The running mass and its relation to the pole mass

1. Definitions and statement of the result

Consider QED with N Dirac fermions of unit charge, and follow the mass of one of them. We set ħ = c = 1, use Heaviside–Lorentz units and the metric (+, −, −, −), and write γ·p for the contraction of a momentum p with the Dirac matrices. Divergent integrals are continued to d = 4 − 2ε spacetime dimensions. Γ and B denote Euler's gamma and beta functions, and γ_E is Euler's constant.

Three masses enter. The bare mass m₀ is the parameter of the Lagrangian. The pole mass M is the value of γ·p at which the inverse propagator vanishes, order by order in perturbation theory. The running mass m = m(μ) and the running coupling α = α(μ) are defined at a scale μ by

m₀ = Z_m m,   e₀² = 4πα Z_α [μ² exp(γ_E)/4π]^ε,   (1)

where e₀ is the bare charge. In the modified minimal subtraction (MS-bar) scheme each factor Z is 1 plus a series of pure poles in ε. The bare parameters do not depend on μ, and neither does M, which is determined by them.

Two known results serve as premises. The first is the renormalisability of QED, with MS-bar factors Z that depend neither on the masses nor, at fixed α, on μ. The second is the running of the coupling caused by one-loop vacuum polarisation,

μ dα/dμ = −2εα + (2N/3π)α² + O(α³).   (2)

At ε = 0, and with the O(α³) term dropped, 1/α is linear in ln μ, so that

α(μ) = α(μ₀)/(1 − Nz/3),   z = α(μ₀)t/π,   t = ln(μ²/μ₀²).   (3)

We shall derive the evolution equation

μ d ln m/dμ = −3α/2π + O(α²),   (4)

its solution with the one-loop coefficients,

m(μ) = m(μ₀) [α(μ)/α(μ₀)]^(−9/(4N)),   (5)

and the boundary condition

m(μ) = M {1 − (α/π)[1 + (3/4) ln(μ²/M²)] + O(α²)}.   (6)

Inside a term that is already of order α we may set Z_α = 1 and interchange m₀, m and M, since the change is of order α². Both derivations contain the factor

K = e₀²/(4π)^(2−ε) = (α/4π)[μ² exp(γ_E)]^ε.

Because Γ(ε) = 1/ε − γ_E + O(ε), it obeys

K Γ(ε) m^(−2ε) = (α/4π)[1/ε + L + O(ε)],   L = ln(μ²/m²).   (7)

2. First derivation: the propagator in a covariant gauge

The self-energy

Write the full fermion propagator as i/(γ·p − m₀ − Σ), and put D = γ·p − m. In the covariant gauge with parameter ξ the photon propagator is −i[g_λσ − (1 − ξ)k_λ k_σ/k²]/k². Each vertex gives −ie₀γ^λ, and the Feynman prescription is understood in all denominators. The tadpole vanishes by Furry's theorem, which leaves one diagram at order α:

Σ = −ie₀² ∫ d^d k/(2π)^d γ^λ (D − γ·k)⁻¹ γ^σ [g_λσ − (1 − ξ)k_λ k_σ/k²]/k².   (8)

Here (D − γ·k)⁻¹ = (γ·p − γ·k + m)/[(p − k)² − m²]. We split Σ = Σ_F + Σ_ξ, where Σ_F comes from g_λσ and Σ_ξ from the term proportional to 1 − ξ.

Combine the denominators with a Feynman parameter x that multiplies the fermion denominator, and shift to ℓ = k − xp. The combined denominator is ℓ² − Δ, with

Δ = x[m² − (1 − x)p²].

We work at 0 < p² < m², where Δ is positive for 0 < x ≤ 1. Wick rotation gives the three integrals that are needed:

∫ d^dℓ/(2π)^d 1/(ℓ² − Δ)² = i(4π)^(ε−2) Γ(ε) Δ^(−ε),

∫ d^dℓ/(2π)^d ℓ²/(ℓ² − Δ)³ = i(4π)^(ε−2) (d/4) Γ(ε) Δ^(−ε),

∫ d^dℓ/(2π)^d 1/(ℓ² − Δ)³ = −i(4π)^(ε−2) (1/2) Γ(1 + ε) Δ^(−1−ε).   (9)

In Σ_F the Dirac algebra turns the numerator into dm − (d − 2)γ·(p − k). Terms odd in ℓ integrate to zero, so p − k may be replaced by (1 − x)p. The first integral in (9) then gives

Σ_F = K Γ(ε) ∫₀¹ dx [(4 − 2ε)m − (2 − 2ε)(1 − x)γ·p] Δ^(−ε).   (10)

In Σ_ξ we insert γ·k = D − (D − γ·k) for the left-hand factor and obtain

γ·k (D − γ·k)⁻¹ γ·k = D (D − γ·k)⁻¹ γ·k − γ·k.

The last term, divided by (k²)², is odd in k and drops out. In the remaining term the photon denominator is squared, so the Feynman parameter carries the weight 2(1 − x). The part of the numerator (γ·p − γ·k + m)γ·k that is even in ℓ equals −ℓ² + x[(1 − x)p² + mγ·p]. The second and third integrals in (9) give

Σ_ξ = (1 − ξ) K D ∫₀¹ dx (1 − x) {(2 − ε)Γ(ε) Δ^(−ε) + Γ(1 + ε) x[(1 − x)p² + mγ·p] Δ^(−1−ε)}.   (11)

The whole dependence on ξ thus carries the factor D.

Counterterms and the evolution equation

For p² < m² the parameter integrals converge at ε = 0, so the poles come from Γ(ε). The pole of (10) is (α/4πε)(4m − γ·p), and that of (11) is (α/4πε)(1 − ξ)D. Their sum is

Σ_pole = (α/4πε)(3m − ξD).   (12)

Rescale the bare fermion field by the square root of Z₂. To order α the renormalised inverse propagator is

Z₂(γ·p − m₀ − Σ) = D + (Z₂ − 1)D − (Z_m − 1)m − Σ.

The poles multiplying D and m must cancel separately, which requires

Z₂ = 1 − ξα/(4πε),   Z_m = 1 − 3α/(4πε).   (13)

The gauge parameter appears in the normalisation of the field and is absent from Z_m.

Since m₀ = Z_m m does not depend on μ,

μ d ln m/dμ = −(∂ ln Z_m/∂α) μ dα/dμ = [3/(4πε)](−2εα) + O(α²) = −3α/2π + O(α²).

This is (4). Its finite coefficient is the product of the pole in Z_m and the term −2εα in (2).

Now set ε = 0, keep the leading terms of (4) and (2), and divide one equation by the other:

d ln m/d ln α = (−3α/2π)/(2Nα/3π) = −9/(4N).

The right-hand side is a constant, and integration from μ₀ to μ gives (5).

The position of the pole

To order α the inverse propagator vanishes at M = m₀ + Σ(γ·p = m). We take this limit at fixed ε with 0 < ε < 1/2, and let ε tend to zero afterwards.

Put b = m² − p², so that Δ = x(b + xp²). As b → 0, the first term in the braces of (11) has a finite integral. The second is bounded by a constant times

∫₀^∞ dx x^(−ε) (b + xp²)^(−1−ε) = b^(−2ε) (p²)^(ε−1) B(1 − ε, 2ε).

On a spinor for which γ·p has the eigenvalue √(p²), the factor D equals −b/(m + √(p²)). Hence Σ_ξ goes to zero at least as fast as b^(1−2ε), and the pole does not depend on ξ.

In (10) the mass shell gives Δ = x²m², and the square bracket becomes m[2 + (2 − 2ε)x]. The remaining integral is

∫₀¹ dx x^(−2ε)[2 + (2 − 2ε)x] = 2/(1 − 2ε) + 1 = (3 − 2ε)/(1 − 2ε).

Therefore

M − m₀ = K Γ(ε) m^(1−2ε) (3 − 2ε)/(1 − 2ε).   (14)

The last factor is 3 + 4ε + O(ε²). With (7), the right-hand side becomes m(α/4π)(3/ε + 4 + 3L) as ε → 0. By (13), m₀ = m − m(α/4π)(3/ε), so the poles cancel and

M = m {1 + (α/π)[1 + (3/4)L] + O(α²)}.   (15)

Solving for m, and replacing m by M inside the logarithm, gives (6). Neither (13) for Z_m nor (14) contains ξ, so (4), (5) and (6) are the same in every covariant gauge.

3. Second derivation: the rest energy in the Coulomb gauge

The Hamiltonian

We now compute M as the energy of one fermion at rest, measured from the vacuum, by Rayleigh–Schrödinger perturbation theory in n = 3 − 2ε space dimensions. For a spatial momentum q write k = |q| and E = √(k² + m²), and abbreviate ∫ dⁿq/(2π)ⁿ by ∫_q.

The matrices V^i = γ⁰γ^i and γ⁰ anticommute with one another and have unit square. The one-particle Dirac Hamiltonian is V·q + γ⁰m, and the projectors on its positive and negative energies are

Λ±(q) = (1/2)[1 ± (V·q + γ⁰m)/E].

In the vacuum all negative-energy levels are filled. The state of interest has one more fermion, at rest, with a spinor u that satisfies γ⁰u = u and u†u = 1. Since V^i anticommutes with γ⁰, it follows that u†V^i u = 0.

In the Coulomb gauge the interaction has two parts,

H_C = (e₀²/2) ∫_q ρ(q)†ρ(q)/k²,   H_T = −e₀ ∫ dⁿx ψ† V·A ψ.   (16)

Here ρ(q) is the Fourier transform of ψ†ψ, and a uniform neutralising background removes the mode q = 0. The field A is transverse. For each q it has n − 1 unit polarisation vectors η perpendicular to q, each with the amplitude 1/√(2k).

At order e₀² the energy shift is the sum of δ_C, of first order in H_C, and δ_T, of second order in H_T. Vacuum processes that do not involve the level u, including those of the other species, contribute equally to both states and cancel in the difference.

The Coulomb energy

The expectation value of ρ†ρ is the sum of the squared amplitudes of all transitions that ρ can induce. Adding the fermion changes this sum in two ways. It opens transitions from u to the positive-energy levels, with total weight u†Λ₊u. By the Pauli principle it also closes the transitions from the negative-energy levels into u, which had the weight u†Λ₋u. These weights are (1/2)(1 ± m/E), and their difference is m/E. Thus

δ_C = (e₀²/2) ∫_q m/(k²E).   (17)

The transverse energy

The matrix v = V·η has unit square and anticommutes with both V·q and γ⁰. The weights for the emission of a photon are therefore

u†vΛ±v u = (1/2)(1 ∓ m/E),

the same for each of the n − 1 polarisations.

The fermion can emit a photon and recoil into a positive-energy level, with the energy denominator m − E − k. In the vacuum, H_T can create a photon, an antifermion and a fermion in the level u, with the denominator −(m + E + k). This second process is blocked when u is occupied, so its contribution is subtracted. Together they give

δ_T = e₀²(n − 1) ∫_q (1/4k) [−(1 − m/E)/(E + k − m) + (1 + m/E)/(E + k + m)].

The common denominator in the bracket is (E + k)² − m² = 2k(E + k), and the numerator over it is 2mk/E. Hence

δ_T = [e₀²(n − 1)/4] ∫_q m/[kE(E + k)].   (18)

The radial integrals

For an integrand that depends on k alone, ∫_q = Ω ∫₀^∞ k^(n−1) dk, with Ω = 2/[(4π)^(n/2) Γ(n/2)]. Equations (17) and (18) become

δ_C = (e₀²mΩ/2) I_C,   I_C = ∫₀^∞ dk k^(−2ε)/E,

δ_T = (e₀²mΩ/2)(1 − ε) I_T,   I_T = ∫₀^∞ dk k^(1−2ε)/[E(E + k)].

Both integrals converge at both ends for 0 < ε < 1/2. Substitute k = m(1 − y)/(2√y), with y between 0 and 1. Then dk/E = −dy/(2y) and k/(E + k) = (1 − y)/2, so that

I_C = (1/2)(2/m)^(2ε) B(ε, 1 − 2ε),   I_T = (1/4)(2/m)^(2ε) B(ε, 2 − 2ε).   (19)

The recurrence of the gamma function gives (1 − ε)I_T = (1/2)(1 − 2ε)I_C. Legendre's duplication formula gives I_C = m^(−2ε) Γ(ε)Γ(1/2 − ε)/(2√π). The factor Γ(1/2 − ε) cancels against Γ(n/2) = (1/2 − ε)Γ(1/2 − ε) in Ω, leaving

δ_C = [2/(1 − 2ε)] K Γ(ε) m^(1−2ε),   δ_T = K Γ(ε) m^(1−2ε).   (20)

The sum of these two terms equals the covariant result (14) for every ε in the interval. Expansion with (7) gives

δ_C = m(α/4π)(2/ε + 4 + 2L),   δ_T = m(α/4π)(1/ε + L),   (21)

up to terms that vanish with ε.

The rest energy M = Z_m m + δ_C + δ_T must be finite when expressed through m and α. Since Z_m − 1 is a pure pole, this fixes it to be −3α/(4πε). What remains is M = m[1 + (α/4π)(4 + 3L)], whose inverse to order α is (6).

Summing the logarithms

Differentiate (6) at fixed M. The logarithm gives μ dm/dμ = −(3α/2π)M, while the variation of α contributes at order α². To first order this is (4). By the first premise, μ d ln m/dμ is a function of α alone, so the coefficient found near μ = M holds at every scale.

For the same reason the ratio R = m(μ)/m(μ₀) is a function of a = α(μ₀)/π and t alone. The product m(μ₀)R cannot depend on the reference scale μ₀. Differentiating it with respect to ln μ₀², and using (2) and (4), we find

∂R/∂t = [−(3/4)a + O(a²)] R + [(N/3)a² + O(a³)] ∂R/∂a.   (22)

Expand R in powers of a, and call the coefficient of a^j the function P_j(t). Then P₀ = 1, and P_j(0) = 0 for j ≥ 1. Equation (22) says that dP_(j+1)/dt equals (jN/3 − 3/4)P_j plus a combination of the P_i with i < j, the latter coming from the higher-order terms in the brackets. By induction, P_j is a polynomial of degree at most j. Its coefficient c_j of t^j, the leading logarithm, receives nothing from those higher-order terms and obeys

(j + 1)c_(j+1) = (jN/3 − 3/4)c_j,   c₀ = 1.   (23)

Thus c₁ = −3/4 and c₂ = 9/32 − N/8. The ratio of successive coefficients is −(N/3)[9/(4N) − j]/(j + 1), which is that of a binomial series. With z = at and |Nz/3| < 1, the leading logarithms sum to

R = 1 + c₁z + c₂z² + … = (1 − Nz/3)^(9/(4N)).   (24)

By (3), 1 − Nz/3 = α(μ₀)/α(μ), and (24) is (5). This derivation also shows that (5) contains the terms α^j t^j for all j, and that the omitted coefficients in (2) and (4) first enter with one logarithm fewer.

4. What each route assumes

Both routes assume perturbation theory in α, renormalisability with mass-independent MS-bar factors, and the coupling equation (2) with the same N over the whole interval of scales. Equation (6) is an expansion that requires α/π and (α/π)|ln(μ²/M²)| to be small. Equation (5) allows z to be of order one, provided that 1 − Nz/3 is positive and α stays small between μ₀ and μ.

The first route assumes the covariant Feynman rules and the rules of dimensional regularisation: loop momenta may be shifted, and odd integrands give zero. It obtains Z_m from the ultraviolet poles of the off-shell propagator, so its derivation of (4) and (5) makes no use of the pole mass. For (6) it assumes that the mass shell is approached before ε is sent to zero. The finiteness of M at order α is then a result. Gauge independence is proved, at this order, by carrying an arbitrary ξ through the calculation.

The second route assumes the Coulomb-gauge Hamiltonian (16), the Pauli principle and stationary perturbation theory. It identifies the rest energy with the pole mass, as the spectral representation of the propagator prescribes. It needs no field renormalisation Z₂, and it takes the finiteness of M as the condition that fixes Z_m. Its series (24) requires |Nz/3| < 1. The closed form solves (22), with the leading terms in the brackets, for all Nz/3 < 1.

The second route also assumes that the number of polarisations is continued together with the dimension. Using two polarisations in place of n − 1 would multiply δ_T by 1/(1 − ε). That would leave the pole and the logarithm in (21) unchanged and raise the total constant from 4 to 5, thereby defining a different running mass. The constant in (6) therefore belongs to the MS-bar prescription.

The second route works in a single gauge. Its agreement with the first extends the gauge independence of (4), (5) and (6) from the covariant gauges to the Coulomb gauge.

5. A model of the tau lepton at μ = 10 GeV

Take QED with an assumed number N = 3 of charged leptons. Let the heaviest, which represents the tau, have an assumed pole mass M = 1.8 GeV, and let the coupling have the assumed value α(M) = 0.0075. The numbers that follow are those of this model.

With μ₀ = M the logarithm in (6) vanishes, and

m(M) = M[1 − α(M)/π] = 1.7957 GeV.

At μ = 10 GeV we have t = 3.430 and z = 0.008188, and (3) gives α(μ) = 0.007562. The exponent in (5) is −3/4, so the mass is multiplied by 0.99385 and becomes

m(μ) = 1.7847 GeV.

This lies 15.34 MeV below the pole mass. The boundary condition accounts for 4.30 MeV and the running for 11.04 MeV.

Using (6) directly at μ, with the coupling α(M), gives a lowering of 15.35 MeV. The mass from (5) exceeds this fixed-order mass by 15.1 keV. Expanding M(1 − a)R with (24) shows that the difference begins at second order, as

M[(3/4)az + c₂z²] = 15.1 keV.

The term c₂z² is the second leading logarithm, fixed by (23). The term (3/4)az is of order α²t, the order at which the omitted O(α²) term of (4) enters. Equations (5) and (6) together thus determine m(μ)/M through order α and in its leading logarithms to all orders.

The running mass m(μ) is plotted against μ on a logarithmic axis, both from (5) and from (6) with the coupling α(M), for N = 3, M = 1.8 GeV and α(M) = 0.0075. It falls almost linearly in ln μ, passing through the value of the pole mass near μ = M exp(−2/3) = 0.92 GeV. The two results cannot be told apart on this scale, because |z| stays small over the whole range.

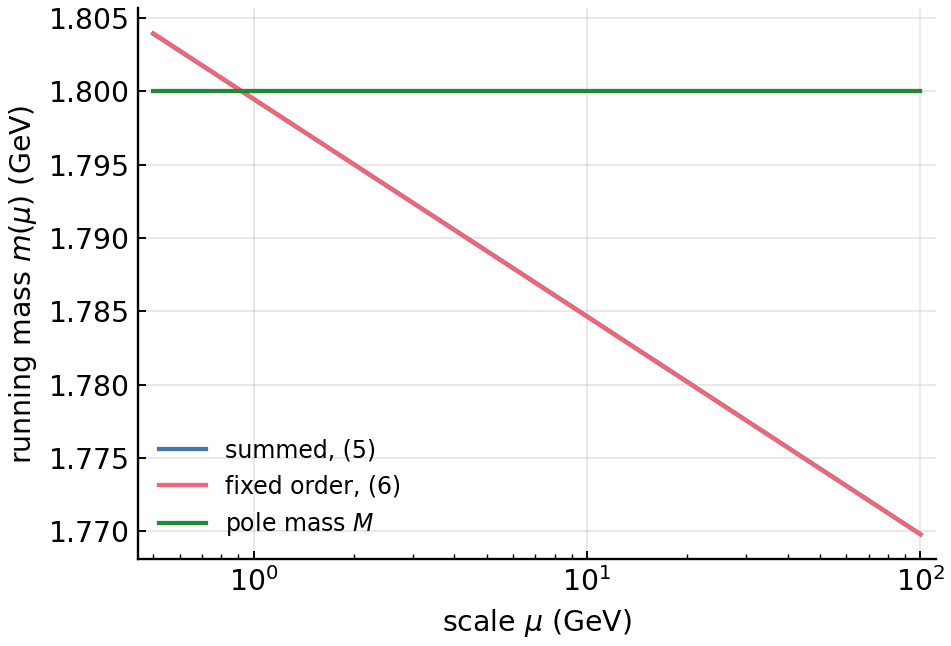

